\section*{Response of a Fermi nuclear charge distribution: a model of $^{120}$Sn}

\subsection*{1. Model and question}

Let $\rho(r)$ be the number density of elementary charges in a spherical nucleus, normalised to $Z$:
\begin{equation}
\rho(r)=\rho_0 f(r),\qquad f(r)=\frac{1}{1+e^{(r-c)/a}},\qquad \int\rho\,d^3r=Z .
\end{equation}
Here $c$ is the radius at which $\rho=\rho_0/2$, and $a$ is the diffuseness. The skin thickness $t$ is the distance between the radii where $\rho=\tfrac{9}{10}\rho_0$ and $\rho=\tfrac{1}{10}\rho_0$. These radii are $c\mp a\ln 9$, so that
\begin{equation}
t=2a\ln 9=4a\ln 3 .
\end{equation}

The model has $Z=50$, an assumed $c=5.4$ fm and an assumed $t=2.3$ fm. Hence $a=0.523$ fm.

\textbf{Question.} How do $\rho_0$ and $\langle r^2\rangle$ respond to each of these changes?
\begin{itemize}
\item[A.] $t$ is multiplied by $\lambda=1.1$ at fixed $c$.
\item[B.] $c$ is multiplied by the same $\lambda$ at fixed $t$.
\item[C.] $t$ is multiplied by $\lambda$ at fixed $\langle r^2\rangle$, with $c$ readjusted.
\item[D.] The surface is made sharp, $t\to0$, at fixed $c$.
\item[E.] The surface is made sharp at fixed $\langle r^2\rangle$.
\end{itemize}
$Z$ is fixed throughout. Primes mark values after a change.

\subsection*{2. Normalisation and second moment}

Define $I_n=\int_0^\infty r^n f\,dr$ for even $n$. Integrate by parts and set $r=c+au$:
\begin{equation}
I_n=\frac{1}{n+1}\int_{-c/a}^{\infty}(c+au)^{n+1}g(u)\,du,\qquad
g(u)=\frac{e^{u}}{(1+e^{u})^2}.
\end{equation}
The function $g$ is even. For $u>0$ it equals $\sum_{k\ge1}(-1)^{k-1}k\,e^{-ku}$. Its moments over the whole line are therefore
\begin{equation}
\int g\,du=1,\qquad \int u^2g\,du=\frac{\pi^2}{3},\qquad \int u^4g\,du=\frac{7\pi^4}{15}.
\end{equation}
Extending the lower limit to $-\infty$ gives the polynomials
\begin{align}
P_2&=\frac{c^3}{3}\left(1+\frac{\pi^2a^2}{c^2}\right),\\
P_4&=\frac{c^5}{5}+\frac{2\pi^2a^2c^3}{3}+\frac{7\pi^4a^4c}{15}.
\end{align}

The remainder $R_n=I_n-P_n$ follows from $u=-c/a-s$ in the added interval:
\begin{equation}
R_n=\frac{a^{n+1}}{n+1}\int_0^\infty s^{n+1}g(c/a+s)\,ds,
\qquad 0<R_n<n!\,a^{n+1}e^{-c/a}.
\end{equation}
The bound uses $g(u)<e^{-u}$. Dropping $R_2$ and $R_4$ leaves
\begin{equation}
\rho_0=\frac{3Z}{4\pi c^3(1+\pi^2a^2/c^2)},
\end{equation}
\begin{equation}
\langle r^2\rangle=\frac{P_4}{P_2}=\frac35c^2+\frac75\pi^2a^2 .
\end{equation}
The division in the last line leaves no remainder, because
\begin{equation}
3P_4=c\,(c^2+\pi^2a^2)\left(\tfrac35c^2+\tfrac75\pi^2a^2\right).
\end{equation}

With $x=c/a$, the relative error of $P_2$ obeys
\begin{equation}
\frac{R_2}{P_2}<\frac{6e^{-x}}{x^3+\pi^2x}.
\end{equation}
For $x^2>20$ the corresponding bound on $R_4/P_4$ is smaller, since $20(x^2+\pi^2)<x^4+\tfrac{10}{3}\pi^2x^2$. The right side of the last inequality thus bounds the relative error of both results. It decreases with $x$. Among A to C, the smallest $x$ belongs to C, where the bound is 0.731 parts per million.

For the starting model, $\rho_0=0.0694$ fm$^{-3}$, $\langle r^2\rangle=21.3$ fm$^2$ and $\langle r^2\rangle^{1/2}=4.61$ fm.

\subsection*{3. Prediction by reasoning}

\textbf{A: thicker skin, fixed $c$.} The profile obeys $f(c+s)=1-f(c-s)$. For $0<s<c$, a larger $a$ therefore adds to $f$ at $c+s$ what it removes at $c-s$. The volume weight $(c+s)^2$ exceeds $(c-s)^2$, and beyond $2c$ there is gain without matching loss. So $I_2$ grows, and $\rho_0$ must fall to keep $Z$.

Now compare the normalised densities. For $r<c$ both $\rho_0$ and $f$ have fallen, so $\rho'<\rho$. For $r>c$,
\begin{equation}
\frac{d}{dr}\ln\frac{\rho'}{\rho}=\frac{1-f}{a}-\frac{1-f'}{a'}>0,
\end{equation}
because $a'>a$ and $f'>f$. Equal total charge then requires one crossing radius beyond $c$. Charge has moved from inside this radius to outside it, and $\langle r^2\rangle$ rises.

\textbf{B: larger $c$, fixed skin.} Now $f$ rises at every $r$, so $\rho_0$ falls. The ratio $\rho'/\rho$ has logarithmic slope $(f'-f)/a>0$. Again there is one crossing, and $\langle r^2\rangle$ rises.

\textbf{C: thicker skin, fixed $\langle r^2\rangle$.} By A the thicker skin raises $\langle r^2\rangle$, and by B a smaller $c$ lowers it. Hence $c$ must fall. The two changes pull $\rho_0$ in opposite directions. To decide, eliminate $c^2$ from one factor of the normalisation:
\begin{equation}
\rho_0=\frac{3Z}{4\pi c\,(c^2+\pi^2a^2)},\qquad
c^2+\pi^2a^2=\frac53\langle r^2\rangle-\frac43\pi^2a^2 .
\end{equation}
Both $c$ and the bracket fall as $a$ grows. So $\rho_0$ rises, opposite to A.

\textbf{D and E: sharp surface.} These reverse the direction of A and C. In D, $\rho_0$ rises and $\langle r^2\rangle$ falls. In E, $c$ rises and $\rho_0$ falls.

\textbf{Size.} The skin enters through
\begin{equation}
\beta=\frac{\pi^2a^2}{c^2},
\end{equation}
which is 0.0927 here, less than a tenth. At $\beta\to0$ the results scale as $\rho_0\propto c^{-3}$ and $\langle r^2\rangle\propto c^2$, without $a$. A relative change of $t$ therefore acts at order $\beta$, and the same relative change of $c$ acts at order one. B should be the largest of the three responses to $\lambda$.

\subsection*{4. Prediction by calculation}

\textbf{Local exponents.} Logarithmic derivatives turn the reasoning into numbers. Since $t\propto a$, derivatives with respect to $\ln t$ and $\ln a$ agree.

For A, at fixed $c$:
\begin{equation}
\frac{\partial\ln\rho_0}{\partial\ln t}=-\frac{2\beta}{1+\beta},\qquad
\frac{\partial\ln\langle r^2\rangle}{\partial\ln t}=\frac{14\beta}{3+7\beta}.
\end{equation}
For B, at fixed $t$:
\begin{equation}
\frac{\partial\ln\rho_0}{\partial\ln c}=-\frac{3+\beta}{1+\beta},\qquad
\frac{\partial\ln\langle r^2\rangle}{\partial\ln c}=\frac{6}{3+7\beta}.
\end{equation}
The exponents of A and B add to $-3$ for $\rho_0$ and to $2$ for $\langle r^2\rangle$, as a common scaling of $c$ and $a$ demands.

For C, at fixed $\langle r^2\rangle$:
\begin{equation}
\frac{d\ln c}{d\ln t}=-\frac{7\beta}{3},\qquad
\frac{d\ln\rho_0}{d\ln t}=\frac{\beta(15+7\beta)}{3(1+\beta)}.
\end{equation}
An exponent $s$ predicts the ratio $\lambda^{s}$ of new to old value.

\textbf{Finite changes.} Inserting the new parameters into the results of section 2 gives, for A,
\begin{equation}
\frac{\rho_0'}{\rho_0}=\frac{1+\beta}{1+\lambda^2\beta},\qquad
\frac{\langle r^2\rangle'}{\langle r^2\rangle}=\frac{3+7\lambda^2\beta}{3+7\beta},
\end{equation}
and for B,
\begin{equation}
\frac{\rho_0'}{\rho_0}=\frac{1+\beta}{\lambda(\lambda^2+\beta)},\qquad
\frac{\langle r^2\rangle'}{\langle r^2\rangle}=\frac{3\lambda^2+7\beta}{3+7\beta}.
\end{equation}
For C, write $\kappa=c'/c$. Then
\begin{equation}
\kappa^2=1-\frac73(\lambda^2-1)\beta,\qquad
\frac{\rho_0'}{\rho_0}=\frac{1+\beta}{\kappa(\kappa^2+\lambda^2\beta)} .
\end{equation}
Setting $\lambda=0$ in the formulas of A and C gives D and E.

\begin{center}
\begin{tabular}{lccccc}
\hline
 & & \multicolumn{2}{c}{$\rho_0'/\rho_0$} & \multicolumn{2}{c}{$\langle r^2\rangle'/\langle r^2\rangle$}\\
Change & $c'/c$ & $\lambda^s$ & finite & $\lambda^s$ & finite\\
\hline
A & 1 & 0.9840 & 0.9825 & 1.0345 & 1.0374\\
B & 1.1 & 0.7636 & 0.7625 & 1.1697 & 1.1726\\
C & 0.9770 & 1.0431 & 1.0484 & 1 & 1\\
D & 1 & -- & 1.0927 & -- & 0.8221\\
E & 1.1029 & -- & 0.8146 & -- & 1\\
\hline
\end{tabular}
\end{center}

All signs agree with section 3. In A the central parameter $\rho_0$ falls by 1.75 percent. In C the same thickening raises it by 4.84 percent. The sign of the density response thus depends on which radius is held.

How does $\rho_0$ change with the skin thickness when either $c$ or $\langle r^2\rangle$ is held? The plot shows the finite ratio $\rho_0'/\rho_0$ against $\lambda=t'/t$ for $Z=50$, starting from $c=5.4$ fm and $t=2.3$ fm. It falls with $\lambda$ at fixed $c$ and rises at fixed $\langle r^2\rangle$; the curves cross at the starting model, and their left ends at $\lambda=0$ are the sharp surfaces D and E.

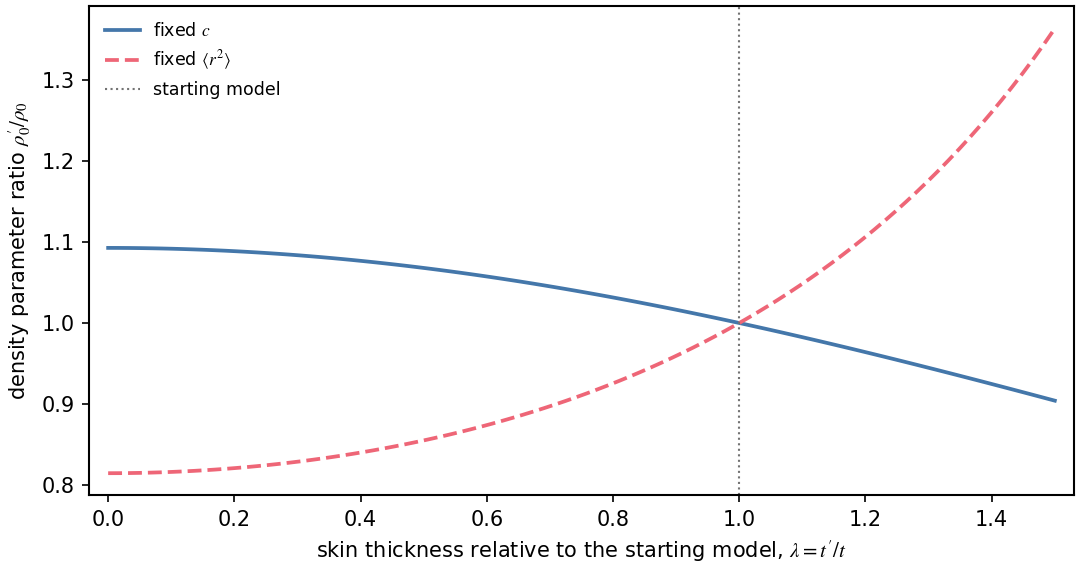

The finite responses exceed the power-law estimates in magnitude. In A and C, $\beta$ grows along the path; in B it shrinks. In each case the magnitude of the exponent grows, so its integral over $\ln\lambda$ exceeds the starting exponent times $\ln\lambda$.

\subsection*{5. Consequence for an electronic energy difference}

Take an electron number density $n$ that is constant over the nuclear charge, and treat the replacement of a point nucleus by $\rho$ to first order. A thin shell of radius $s$ attracts an electron at $r<s$ less strongly than the same charge at the origin. Per elementary charge, the potential energy rises by $(e^2/4\pi\varepsilon_0)(1/r-1/s)$, and
\begin{equation}
\int_0^s4\pi r^2\left(\frac1r-\frac1s\right)dr=\frac{2\pi}{3}s^2 .
\end{equation}
Summing over shells gives the energy shift
\begin{equation}
\Delta E=\frac{2\pi}{3}\,\frac{Ze^2}{4\pi\varepsilon_0}\,n\,\langle r^2\rangle .
\end{equation}

Consider two electronic states whose densities at the nucleus differ by an assumed $\delta n=10\,a_0^{-3}$, with $a_0$ the Bohr radius. Hold $\delta n$ fixed when the nuclear model changes. The finite nucleus raises the state of larger density relative to the other by 217 $\mu$eV. The changes act on this difference as follows.
\begin{itemize}
\item A increases it by 8.09 $\mu$eV.
\item B increases it by 37.4 $\mu$eV.
\item D decreases it by 38.5 $\mu$eV.
\item C and E leave it unchanged, since they hold $\langle r^2\rangle$.
\end{itemize}
Within these premises, the energy difference responds to $c$ and $t$ through the combination $\tfrac35c^2+\tfrac75\pi^2a^2$. A sharp sphere of radius $c'=(5\langle r^2\rangle/3)^{1/2}=5.96$ fm gives the same energy difference as the starting Fermi distribution, although its $\rho_0$ is lower by 18.5 percent.